# Relaxation gettering: dissolved Ni falls to the solubility, not to zero

A silicon crystal holds Ni in solution at a uniform concentration $C_0$ when it reaches 973 K at time $t=0$. Spherical oxide precipitates, each coated with a Ni-rich phase, take up the excess. Two questions are asked:

1. How much Ni is still dissolved after a hold of 4 s?
2. How long must the hold last to bring the dissolved Ni down to a target $C_*$?

## Model and conventions

Concentrations are numbers of atoms per volume, and $C$ counts dissolved Ni alone. The solubility $C_{eq}$ is the dissolved concentration in equilibrium with the Ni-rich phase on the precipitates. The premises are:

- The sinks are equal spheres of fixed radius $r_0$, with $n$ of them per unit volume.
- The sinks are dilute: $r_0\ll R$, where $R$ is the radius of a sphere of volume $1/n$, so that $4\pi R^3n/3=1$.
- Diffusion through the silicon, with constant diffusivity $D$, limits the capture.
- The coating is present from $t=0$ on, and $C_{eq}$ does not depend on its curvature.
- No Ni enters or leaves through the wafer surfaces, and $C_0>C_{eq}$.

The numbers describe a model system. Its diffusivity and solubility are assumed, so the results are the model's and not measured properties of Ni in Si.

| Quantity | Value | Status |
|---|---|---|
| $D$ | 10⁻⁵ cm²/s | assumed |
| $C_{eq}$ | 2 × 10¹⁵ cm⁻³ | assumed |
| $C_0$ | 10¹⁶ cm⁻³ | given |
| $n$ | 10⁹ cm⁻³ | given |
| $r_0$ | 100 nm | given |
| $C_*$ | 2.2 × 10¹⁵ cm⁻³ | given |

The cell radius is $R=$ 6.20 µm, and $r_0/R=$ 0.0161.

## Wrong attempt: do not use this result

**This section contains a deliberate error, and its answers are wrong.**

Around one sink the concentration is taken as quasi-steady, so it obeys

$$\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dC}{dr}\right)=0 .$$

The general solution is $A+B/r$. Far from the sink, the concentration equals the mean value $C(t)$. The sink captures every Ni atom that reaches it, so

$$C(r_0)=0 .$$

These two conditions give the profile $C(r)=C(t)\,(1-r_0/r)$. The number of atoms entering one sink per unit time is

$$J=4\pi r^2D\,\frac{dC}{dr}=4\pi Dr_0\,C(t).$$

With $n$ sinks per unit volume, the balance of dissolved Ni is

$$\frac{dC}{dt}=-nJ=-\frac{C}{\tau},\qquad \tau=\frac{1}{4\pi Dnr_0},$$

and its solution is

$$C_{wrong}(t)=C_0\,e^{-t/\tau}.$$

The model values give $\tau=$ 0.796 s. After 4 s, the attempt predicts 6.56 × 10¹³ cm⁻³ of dissolved Ni. For the target it predicts a hold of $\tau\ln(C_0/C_*)=$ 1.20 s.

## The symptom

Start the attempt at $C_0=C_{eq}$. The solution and the Ni-rich phase are then in equilibrium, and nothing may change. The attempt nevertheless gives $dC/dt=-C_{eq}/\tau$ at $t=0$, a loss out of equilibrium.

The same fault shows in the model run. The wrong curve crosses the solubility at

$$t_\times=\tau\ln\frac{C_0}{C_{eq}},$$

which is 1.28 s. From then on, it sends Ni out of an undersaturated solution into the Ni-rich phase.

Thermodynamics forbids this. In a dilute solution the chemical potential of Ni is $\mu=\mu_0+k_BT\ln C$, with $\mu_0$ independent of $C$. At $C=C_{eq}$ it equals the chemical potential in the phase. Moving one atom from the solution into the phase therefore changes the Gibbs energy by

$$\Delta g=-k_BT\ln\frac{C}{C_{eq}} .$$

For $C<C_{eq}$ this is positive. At the wrong final concentration, $\Delta g=$ 0.287 eV per atom. At constant temperature and pressure, a spontaneous transfer cannot raise the Gibbs energy.

## The faulty line

The faulty line is $C(r_0)=0$. It counts the atoms that enter the coating and leaves out those that return to the silicon.

Write $C_s$ for the dissolved concentration at the sink surface. Let the capture rate per area be $\kappa C_s$, with a rate constant $\kappa$, and let the emission rate per area be $g$. The coating has a fixed composition, so $g$ does not depend on $C_s$. At equilibrium the two rates balance, which fixes

$$g=\kappa C_{eq}.$$

The net flow into one sink is then $4\pi r_0^2\kappa(C_s-C_{eq})$. In the quasi-steady state it equals the flow that diffusion supplies, $4\pi Dr_0(C-C_s)$. Solving for the surface concentration gives

$$C_s=C_{eq}+\frac{C-C_{eq}}{1+\kappa r_0/D}.$$

Diffusion-limited capture means $\kappa r_0/D\to\infty$, and in this limit $C_s\to C_{eq}$. Setting $g=0$ instead replaces $C_{eq}$ by zero in this formula, and the same limit then yields the faulty line. Fast capture alone does not empty the surface, because emission is tied to capture by equilibrium.

## Mended derivation

### Rate equation

The correct boundary condition is

$$C(r_0)=C_{eq}.$$

With $C(r)\to C(t)$ far from the sink, the quasi-steady profile becomes

$$C(r)=C_{eq}+\left[C(t)-C_{eq}\right]\left(1-\frac{r_0}{r}\right).$$

The flow into one sink follows from its slope:

$$J=4\pi r^2D\,\frac{dC}{dr}=4\pi Dr_0\left[C(t)-C_{eq}\right].$$

The factor $r^2$ cancels, so the same flow crosses every sphere around the sink. The balance over $n$ sinks per unit volume is

$$\frac{dC}{dt}=-4\pi Dnr_0\,(C-C_{eq}).$$

Since $C_{eq}$ is constant, the excess $C-C_{eq}$ decays exponentially:

$$\boxed{C(t)=C_{eq}+(C_0-C_{eq})\,e^{-t/\tau},\qquad \tau=\frac{1}{4\pi Dnr_0}}$$

This is Ham's relaxation law for fixed-size spheres. The time constant is the one found in the wrong attempt. What has changed is the quantity that decays: it is the excess over the solubility. The start $C_0=C_{eq}$ is now stationary.

### Check by solving the diffusion equation in a cell

The quasi-steady profile can be tested against the time-dependent problem. Give each sink a spherical cell of radius $R$ with no flow through its outer surface. Let $u=C-C_{eq}$, and start from $u=C_0-C_{eq}$ everywhere in $r_0<r<R$.

The product $ru$ obeys the one-dimensional diffusion equation. With $u(r_0)=0$, the modes are

$$u_j\propto\frac{\sin k_j(r-r_0)}{r}\,e^{-Dk_j^2t}.$$

Vanishing slope at $r=R$ requires, with $x=kR$ and $\varepsilon=r_0/R$,

$$\tan\left[x(1-\varepsilon)\right]=x .$$

For the slowest mode, $x$ is small when $\varepsilon$ is small. Expanding the tangent and dividing by $x$ gives

$$(1-\varepsilon)+\frac{x^2(1-\varepsilon)^3}{3}+\frac{2x^4(1-\varepsilon)^5}{15}+\dots=1,$$

and solving order by order gives

$$x_1^2=3\varepsilon\left(1+\frac{9}{5}\varepsilon+\dots\right).$$

The leading decay rate is $Dx_1^2/R^2=3Dr_0/R^3$. Because $3/R^3=4\pi n$, this equals $1/\tau$.

The share of each mode in the initial mean excess must be checked too. Projecting the uniform start onto mode $j$ and averaging over the cell gives the share

$$f_j=\frac{6\varepsilon^2}{x_j^2\,(1-\varepsilon^3)\left[1-\varepsilon-1/(1+x_j^2)\right]} .$$

The shares are not negative, since each is a squared projection divided by a positive norm. They add up to 1, because the modes form a complete set. For the slowest mode, the bracket tends to $2\varepsilon$ and $x_1^2$ tends to $3\varepsilon$, so $f_1\to1$ as $\varepsilon\to0$. The other modes together then contribute nothing in the limit, and the mean excess follows $e^{-t/\tau}$ from the start.

For the model cell, the numerical root gives a slowest decay time of 0.773 s, against $\tau=$ 0.796 s. The combined share of all other modes is $1-f_1=$ 1.6 × 10⁻⁴.

### Check of the fixed radius

By the end of the relaxation, each sink has collected $(C_0-C_{eq})/n$ atoms. Let each atom add a volume $\Omega$, assumed to be 0.04 nm³, spread evenly over the sphere. The final radius is

$$r_{end}=r_0\left[1+\frac{3\Omega(C_0-C_{eq})}{4\pi nr_0^3}\right]^{1/3}.$$

In the model, the radius grows by 2.5 percent. The rate coefficient $4\pi Dnr$ is proportional to the radius, so it rises by the same percentage.

## Size of the error

### Dissolved Ni after the hold

Subtracting the wrong law from the right one gives

$$C(t)-C_{wrong}(t)=C_{eq}\left(1-e^{-t/\tau}\right).$$

The error does not depend on $C_0$. It starts at zero and grows towards the full solubility.

The hold time $t$ runs from 0 to 4 s in the plot of both laws, with $C_0=$ 10¹⁶ cm⁻³, $C_{eq}=$ 2 × 10¹⁵ cm⁻³ and $\tau=$ 0.796 s held fixed. The right law levels off at the solubility, while the wrong law crosses it at 1.28 s and falls on towards zero.

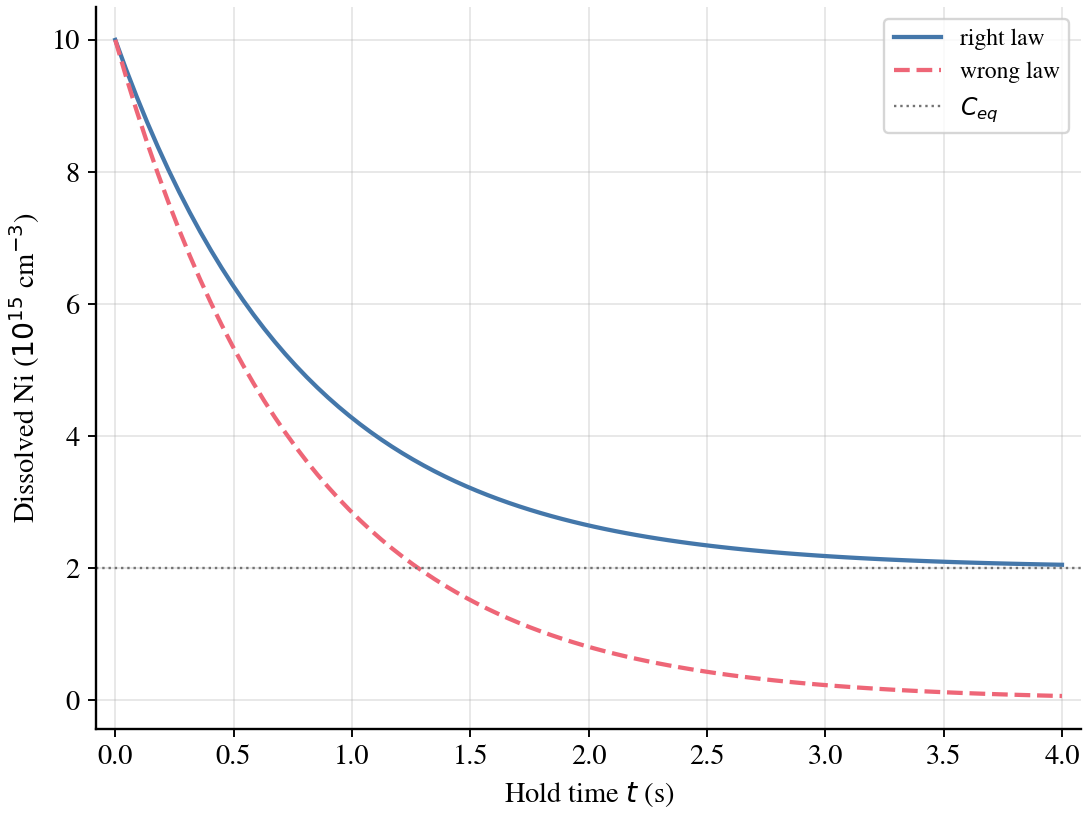

### Time to reach the target

For $C_{eq}<C_*<C_0$, the right law gives

$$t_*=\tau\ln\frac{C_0-C_{eq}}{C_*-C_{eq}} .$$

The wrong time is shorter. Indeed,

$$\frac{C_0-C_{eq}}{C_*-C_{eq}}>\frac{C_0}{C_*}$$

is equivalent to $C_0C_{eq}>C_*C_{eq}$, which holds because $C_0>C_*$. A target at or below $C_{eq}$ is not reached in any finite time, although the wrong law assigns a finite time to every positive target.

| Question | Wrong law | Right law |
|---|---|---|
| Dissolved Ni after 4 s, in cm⁻³ | 6.56 × 10¹³ | 2.05 × 10¹⁵ |
| Hold needed for the target, in s | 1.20 | 2.94 |

The wrong law understates the dissolved Ni after the hold by a factor of 31.3. The hold it proposes must be lengthened by a factor of 2.44.

If the anneal is stopped at the wrong time, $e^{-t/\tau}=C_*/C_0$, and the right law leaves

$$C_{stop}=C_{eq}+(C_0-C_{eq})\frac{C_*}{C_0}.$$

This is 3.76 × 10¹⁵ cm⁻³, against the target of 2.2 × 10¹⁵ cm⁻³.

### Sink density inferred from a reading

The slip also spoils the reverse calculation. Take a second model crystal with the same $D$, $C_{eq}$, $C_0$ and $r_0$, but an unknown sink density. A made-up reading gives $C_m=$ 4 × 10¹⁵ cm⁻³ of dissolved Ni after $t_m=$ 1 s. The right law yields

$$n=\frac{1}{4\pi Dr_0t_m}\ln\frac{C_0-C_{eq}}{C_m-C_{eq}},$$

which is 1.10 × 10⁹ cm⁻³. Dropping $C_{eq}$ from the logarithm yields 7.29 × 10⁸ cm⁻³. The inequality used for the target time also shows the direction of this error: the wrong law expects too fast a decay at a given sink density, so it needs too few sinks to explain the reading.

## What more sinks can change

The sink density enters $\tau$ but not $C_{eq}$. More sinks shorten the relaxation and leave its end point where it was.

Doubling $n$ at fixed $r_0$ and fixed hold time shows the difference. The wrong law lowers the predicted dissolved Ni by a further factor of 152. The right law lowers it by 2.54 percent, because most of what remains in the model after the first hold is the solubility itself.

If the total precipitate volume per unit volume, $\phi=4\pi nr_0^3/3$, is held fixed instead, then $r_0=(3\phi/4\pi n)^{1/3}$ and

$$\frac1\tau=4\pi D\,n^{2/3}\left(\frac{3\phi}{4\pi}\right)^{1/3}.$$

Dividing the same volume among twice as many spheres raises the rate by $2^{2/3}$. Halving $\tau$ in this way takes $2^{3/2}$ times as many spheres. In both cases, the dissolved Ni still tends to $C_{eq}$.